# The pump level that maximises the coincidence-to-accidental ratio

Dear Lena,

Your silicon microring source feeds two gated InGaAs avalanche detectors, and the quantity you can set with the pump is the mean number $\mu$ of photon pairs per gate. Let $\eta_s,\eta_i$ be the total efficiencies of the signal and idler arms, and $d_s,d_i$ the dark probabilities per gate. For small click probabilities the ratio of true to accidental coincidences is

$$R(\mu)=\frac{\mu}{(\mu+a)(\mu+b)},\qquad a=\frac{d_s}{\eta_s},\quad b=\frac{d_i}{\eta_i},$$

and it has its maximum at

$$\mu_{\rm opt}=\sqrt{ab}=\sqrt{\frac{d_sd_i}{\eta_s\eta_i}},\qquad R_{\max}=\frac{1}{(\sqrt a+\sqrt b)^2}.$$

I derive this from a model of the clicks, with bounds that hold at any pump level, and then put in numbers for your setting.

## Premises and conventions

1. **Pairs.** In each gate the ring emits into $M$ independent, equally populated mode pairs, each in a two-mode squeezed vacuum. The mean total pair number is $\mu$, and $M\to\infty$ at fixed $\mu$.
2. **Loss.** Each signal photon is detected with probability $\eta_s$ and each idler photon with probability $\eta_i$, independently of all other photons. These efficiencies contain the escape from the ring, the coupling out of the chip, the filters and the detector, and $0<\eta_s,\eta_i\le 1$.
3. **Detectors.** A detector gives one click if at least one photon is detected or a dark event occurs, and otherwise none. Dark events are independent of the light and of the other arm, and $0<d_s,d_i<1$.
4. **Gates.** Different gates are independent and have the same statistics. There is no afterpulsing, and no unpaired photons reach the detectors.

Let $S_s$ and $S_i$ be the click probabilities per gate in the two arms, and $C$ the probability that both detectors click in the same gate. Accidentals are found by pairing a signal gate with a different idler gate. By premise 4 their probability is

$$A=S_sS_i .$$

The true coincidences are the excess $T=C-A$, and the ratio to be maximised is

$$\rho=\frac{T}{A}=\frac{C-A}{A}.$$

If you divide the raw coincidences by the accidentals instead, you get $C/A=1+\rho$. The two conventions differ by one and share the same best $\mu$.

## Step 1: the pair number is Poissonian

In one mode pair of a two-mode squeezed vacuum, the probability of $n$ pairs is $(1-\lambda)\lambda^n$ with $0\le\lambda<1$, and the mean is $m=\lambda/(1-\lambda)$. The geometric series gives the generating function

$$\sum_{n=0}^\infty(1-\lambda)\lambda^n z^n=\frac{1-\lambda}{1-\lambda z}=\frac{1}{1+m(1-z)} .$$

The last form follows on dividing numerator and denominator by $1-\lambda$, since $(1-\lambda z)/(1-\lambda)=1+\lambda(1-z)/(1-\lambda)$.

For $M$ independent mode pairs with $m=\mu/M$ each, the generating functions multiply. The total pair number $N$ therefore obeys

$$\langle z^N\rangle=\left[1+\frac{\mu(1-z)}{M}\right]^{-M}\;\longrightarrow\;e^{-\mu(1-z)}\qquad(M\to\infty).$$

The limit is the generating function of a Poisson distribution with mean $\mu$.

## Step 2: probabilities of no click

It is easier to count silence than clicks. One pair leaves the signal detector silent with probability $1-\eta_s$, so $N$ pairs do so with probability $(1-\eta_s)^N$. Averaging over $N$ means setting $z=1-\eta_s$ in the generating function. The dark events must be absent as well, which gives

$$Q_s=(1-d_s)e^{-\mu\eta_s},\qquad Q_i=(1-d_i)e^{-\mu\eta_i}.$$

One pair leaves both detectors silent with probability $(1-\eta_s)(1-\eta_i)$. For this $z$,

$$1-z=\eta_s+\eta_i-\eta_s\eta_i ,$$

so the probability that neither detector clicks is

$$Q_{si}=(1-d_s)(1-d_i)e^{-\mu(\eta_s+\eta_i-\eta_s\eta_i)}=Q_sQ_i\,e^{\mu\eta_s\eta_i}.$$

The factor $e^{\mu\eta_s\eta_i}$ carries the whole correlation between the arms. Without it the two detectors would be independent.

## Step 3: the ratio at any pump level

The click probabilities are $S_s=1-Q_s$ and $S_i=1-Q_i$. By inclusion and exclusion,

$$C=1-Q_s-Q_i+Q_{si},\qquad A=(1-Q_s)(1-Q_i)=1-Q_s-Q_i+Q_sQ_i .$$

Subtraction leaves

$$T=Q_{si}-Q_sQ_i=Q_sQ_i\left(e^{\mu\eta_s\eta_i}-1\right).$$

Now divide by $A$ and move $Q_sQ_i$ into the denominator:

$$\rho=\frac{e^{\mu\eta_s\eta_i}-1}{\left(\dfrac1{Q_s}-1\right)\left(\dfrac1{Q_i}-1\right)},\qquad \frac1{Q_s}-1=\frac{e^{\mu\eta_s}-1+d_s}{1-d_s},$$

and likewise for the idler. No approximation has been made beyond the premises.

## Step 4: the simple ratio, with bounds

Write $x=\mu\eta_s$, $w=\mu\eta_i$ and $y=\mu\eta_s\eta_i$, with $\mu>0$. To lowest order in $x,w,y,d_s,d_i$, the numerator of $\rho$ is $y$ and the two factors in the denominator are $x+d_s$ and $w+d_i$. Hence

$$\rho\simeq\frac{y}{(x+d_s)(w+d_i)}=\frac{\mu\eta_s\eta_i}{(\mu\eta_s+d_s)(\mu\eta_i+d_i)}=\frac{\mu}{(\mu+a)(\mu+b)}=R(\mu).$$

A maximum found from an approximate formula needs some control of the error. Two bounds provide it.

**Lower bound.** The numerator obeys $e^y-1\ge y$. From $1-e^{-x}\le x$ follows $e^x-1\le xe^x$, and $d_s\le d_se^x$, so

$$\frac{e^x-1+d_s}{1-d_s}\le\frac{(x+d_s)e^x}{1-d_s}.$$

The same holds for the idler with $w$ and $d_i$. Together,

$$\rho\ge B(\mu)R(\mu),\qquad B(\mu)=(1-d_s)(1-d_i)e^{-\mu(\eta_s+\eta_i)} .$$

**Upper bound.** I claim that $\rho\le R$ for every $\mu>0$. The function

$$\frac{e^t-1}{t}=\sum_{n=0}^\infty\frac{t^n}{(n+1)!}$$

increases for $t>0$, because all its coefficients are positive. Since $y=\eta_ix\le x$,

$$e^y-1\le y\,\frac{e^x-1}{x}.$$

The signal factor in the denominator must make up for this growth. Direct subtraction gives

$$\frac{e^x-1+d_s}{1-d_s}-(x+d_s)\frac{e^x-1}{x}=\frac{d_s\left[x-(e^x-1)(1-x-d_s)\right]}{x(1-d_s)} .$$

The square bracket is not negative. If $1-x-d_s\le0$, this is immediate. Otherwise $1-x-d_s<1-x\le e^{-x}$, and therefore

$$(e^x-1)(1-x-d_s)\le 1-e^{-x}\le x .$$

So the signal factor is at least $(x+d_s)(e^x-1)/x$. The idler factor is at least $w+d_i$, since $e^w-1\ge w$ and $1-d_i<1$. Inserting the three estimates, the quotient $(e^x-1)/x$ cancels:

$$\rho\le\frac{y}{(x+d_s)(w+d_i)}=R(\mu).$$

The result of this step is

$$B(\mu)\,R(\mu)\le\rho(\mu)\le R(\mu)\qquad\text{for all }\mu>0 .$$

The two sides approach each other when $\mu\eta_s$, $\mu\eta_i$, $d_s$ and $d_i$ tend to zero. At fixed $\mu$ this calls for small efficiencies. At small $\mu$ it does not, and the efficiencies may then be as large as one.

## Step 5: the maximum

Take the reciprocal of $R$ and multiply out:

$$\frac1{R(\mu)}=\frac{(\mu+a)(\mu+b)}{\mu}=a+b+\mu+\frac{ab}{\mu}.$$

Completing the square gives

$$\frac1{R(\mu)}=\left(\sqrt a+\sqrt b\right)^2+\left(\sqrt\mu-\sqrt{\frac{ab}{\mu}}\right)^2 .$$

The first term does not depend on $\mu$. The second is never negative, and it vanishes at the single point $\mu=\sqrt{ab}$. Hence $R$ has one global maximum,

$$\boxed{\;\mu_{\rm opt}=\sqrt{\frac{d_sd_i}{\eta_s\eta_i}},\qquad R_{\max}=\frac1{\left(\sqrt{d_s/\eta_s}+\sqrt{d_i/\eta_i}\right)^2}\;}$$

The bounds of step 4 carry this over to the full ratio. Since $0<\rho\le R$ and $R$ tends to zero both for $\mu\to0$ and for $\mu\to\infty$, the continuous function $\rho$ attains a maximum. It cannot exceed $R_{\max}$, and it is at least $\rho(\mu_{\rm opt})$. Therefore

$$B(\mu_{\rm opt})\,R_{\max}\le\max_\mu\rho\le R_{\max}.$$

For equal arms, $d_s=d_i=d$ and $\eta_s=\eta_i=\eta$, the result reduces to $\mu_{\rm opt}=d/\eta$ and $R_{\max}=\eta/(4d)$.

## What the optimum means at the bench

The statements in this section use the lowest-order forms $S_s=\mu\eta_s+d_s$, $S_i=\mu\eta_i+d_i$ and $T=\mu\eta_s\eta_i$.

**The balance.** The accidentals split into four parts:

$$A=\mu^2\eta_s\eta_i+\mu\eta_sd_i+\mu\eta_id_s+d_sd_i .$$

Divided by $T$, the two mixed parts give $a+b$ at any pump level. The part from photons of different pairs gives $\mu$, and the part from two dark events gives $ab/\mu$. At the optimum these last two are equal.

**Finding it from singles.** With the pump off, the click probabilities are $d_s$ and $d_i$. With the pump on, form the relative increases

$$g_s=\frac{S_s}{d_s}-1=\frac{\mu}{a},\qquad g_i=\frac{S_i}{d_i}-1=\frac{\mu}{b}.$$

Their product is $\mu^2/(ab)$, so the optimum is reached when $g_sg_i=1$. You can set the pump this way without knowing either efficiency. If the product is below one, raise the pump; if it is above one, lower it.

**Missing the optimum.** Put $\mu=r\mu_{\rm opt}$. Then

$$R=\frac{1}{a+b+\sqrt{ab}\,(r+1/r)} ,$$

which is unchanged when $r$ is replaced by $1/r$. Two pump levels on opposite sides of the peak thus give the same ratio. For $r>1$ the upper one gives $r^2$ times as many true coincidences as the lower one.

**Which arm to improve.** Differentiating $\ln R_{\max}=-2\ln(\sqrt a+\sqrt b)$ gives

$$-\frac{\partial\ln R_{\max}}{\partial\ln a}=\frac{\sqrt a}{\sqrt a+\sqrt b},\qquad -\frac{\partial\ln R_{\max}}{\partial\ln b}=\frac{\sqrt b}{\sqrt a+\sqrt b}.$$

The arm with the larger dark-to-efficiency ratio has the larger weight. The weights add up to one, so halving both $a$ and $b$ doubles $R_{\max}$.

## How much the number of modes matters

Premise 1 took $M\to\infty$. For finite $M$ the exponential in step 2 is replaced by $G(u)=(1+\mu u/M)^{-M}$ with $u=1-z$, and the true coincidences become $(1-d_s)(1-d_i)D$ with

$$D=G(\eta_s+\eta_i-\eta_s\eta_i)-G(\eta_s)G(\eta_i).$$

Since $G(0)=1$, $D$ vanishes when either efficiency is zero. Its lowest term is thus proportional to $\eta_s\eta_i$. With

$$G(u)=1-\mu u+\frac12\left(1+\frac1M\right)\mu^2u^2+\dots$$

the first part of $D$ contributes $\mu+(1+1/M)\mu^2$ to the coefficient of $\eta_s\eta_i$, and the product contributes $-\mu^2$. Hence $D\simeq\eta_s\eta_i(\mu+\mu^2/M)$. The singles keep their lowest-order form, and the ratio becomes

$$R_M(\mu)=R(\mu)\left(1+\frac{\mu}{M}\right).$$

The added term is $\mu R/M=\mu^2/[M(\mu+a)(\mu+b)]$, which is smaller than $1/M$ because $a$ and $b$ are positive.

## Numbers for the microring source

Both detectors have a dark probability of 10⁻⁵ per gate. For a model of your set-up I assume total arm efficiencies $\eta_s=$ 0.02 and $\eta_i=$ 0.01. The dark-to-efficiency ratios are then $a=$ 5.00 × 10⁻⁴ and $b=$ 0.00100, and the boxed result gives

- a best mean pair number $\mu_{\rm opt}=$ 7.07 × 10⁻⁴ per gate,
- a largest true-to-accidental ratio $R_{\max}=$ 343, or 344 for raw coincidences over accidentals.

The bounds place the maximum of the full ratio $\rho$ at most 0.0041 percent below $R_{\max}$. A numerical maximisation of $\rho$ between one fifth of $\mu_{\rm opt}$ and five times $\mu_{\rm opt}$ finds the peak within one percent of $\mu_{\rm opt}$. The number of modes matters little here: with a single mode pair, $M=1$, the lowest-order ratio at $\mu_{\rm opt}$ would rise by 0.243.

To turn $\mu$ into a pump setting, take pair generation by spontaneous four-wave mixing with a weak pump held on resonance. Two pump photons make one pair, and the model is $\mu=\kappa P^2$ with pump power $P$ in the bus waveguide. With an assumed $\kappa$ of 0.05 per square milliwatt and gate, the best power is

$$P_{\rm opt}=\sqrt{\mu_{\rm opt}/\kappa},$$

which is 0.119 mW. At this power the singles should be 2.41 times the dark level in the signal arm and 1.71 times the dark level in the idler arm.

Doubling or halving the power changes $\mu$ by a factor of 4, so $r+1/r=4+1/4$ in both cases. For an assumed gate rate of 10⁷ per second and a run of 3600 s, the expected counts are the number of gates times $T=\mu\eta_s\eta_i$ and $A=T/R$:

| $P/P_{\rm opt}$ | $\mu$ per gate | $R$ | true coincidences | accidentals |
|---|---|---|---|---|
| 1/2 | 1.77 × 10⁻⁴ | 222 | 1270 | 5.73 |
| 1 | 7.07 × 10⁻⁴ | 343 | 5090 | 14.8 |
| 2 | 0.00283 | 222 | 2.04 × 10⁴ | 91.7 |

The first and last rows have the same ratio, but the last has 16 times the true coincidences. If a ratio of 222 is enough for your measurement, run at twice the best power rather than at half of it.

If you can halve the dark probability of one detector, choose the idler. With the pump readjusted, $R_{\max}$ rises to 500, against 444 for the same improvement in the signal arm.

Halving the idler's dark probability raises $R$ more than halving the signal's, at every pump level shown. The curves give $R(\mu)$ for these two cases and for the detectors as they are, with $\eta_s=$ 0.02, $\eta_i=$ 0.01 and every dark probability that is not halved kept at 10⁻⁵ per gate. Either improvement moves the peak down to the same mean pair number, $\mu=$ 5.00 × 10⁻⁴.

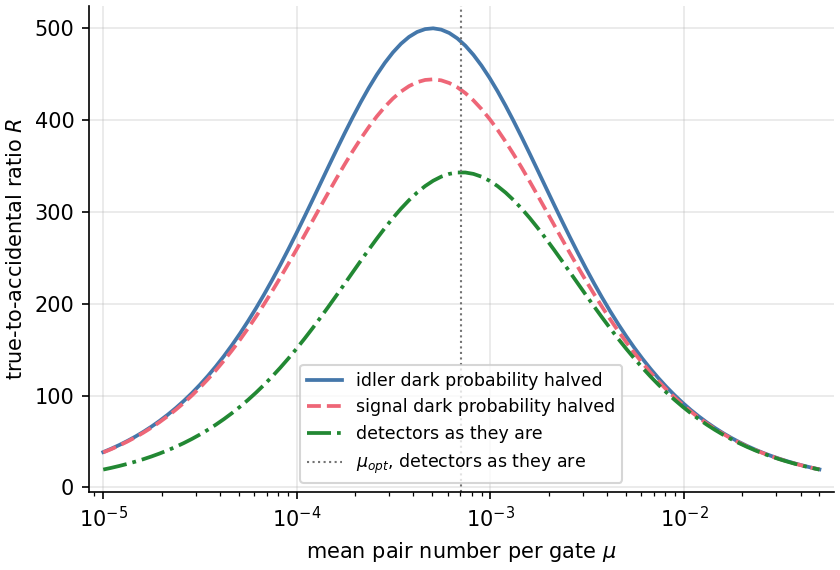

